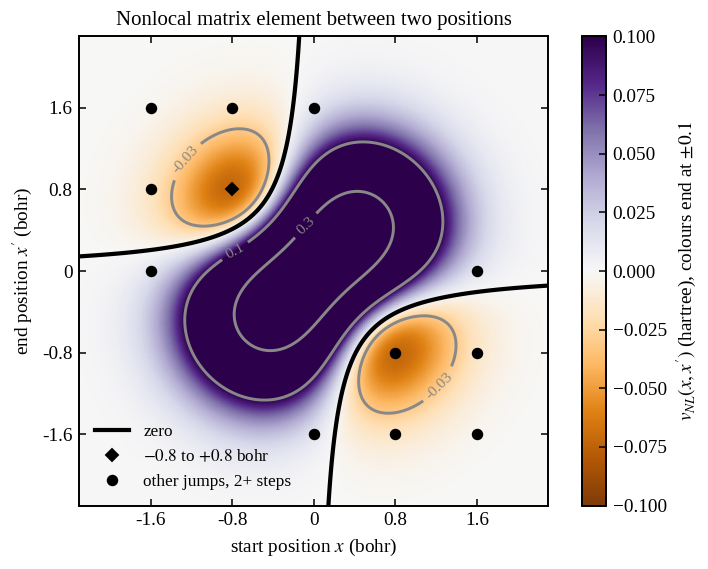

A local potential multiplies a wavefunction point by point. A nonlocal one lets the wavefunction at $x$ contribute to the result at $x'$, with weight $v_{NL}(x,x')$. The map shows this weight for a one-dimensional model pseudopotential with two repulsive channels, one acting on even functions and one on odd functions:

$$v_{NL}(x,x')=e^{-(x^2+x'^2)/2w^2}\,(A+B\,x\,x').$$

Here $w$ is the projector width, and the positive constants $A$ and $B$ are proportional to the strengths of the even and odd channels. Across the origin, where $x$ and $x'$ have opposite signs, the two channels compete.

The Gaussian sets how quickly the colours fade, but it is never zero, so the sign rests with the bracket alone. It vanishes where

$$x\,x'=-\frac{A}{B}.$$

This is a hyperbola, and one point on it fixes the constant. Follow the upper-left black curve to $x=-0.8$ bohr: its height is about $0.4$ bohr, so $A/B\approx0.32$ bohr². The law now predicts that doubling the distance of $x$ from the origin halves the height. Test this on the same curve at $x=-1.6$ bohr.

The curve also gives the sign where colour hardly can. The marker in the far upper-left corner sits on an almost white background, yet it lies on the same side of the curve as the orange patch: its element is small and negative.

**A new case.** Cut the odd channel to one third of its strength and leave everything else unchanged. Which marked jumps change sign?

$B$ falls to a third, so $A/B$ triples to about $0.96$ bohr² and both curves move outward. An element is negative only if $x\,x'$ lies below $-0.96$ bohr². For the diamond, $x\,x'=-0.64$ bohr², so its element becomes positive, as does that of its mirror image at lower right. The next markers outward have $x\,x'=-1.28$ bohr² and stay negative. Weakening the odd channel has reversed the sign of the shorter jumps across the origin first.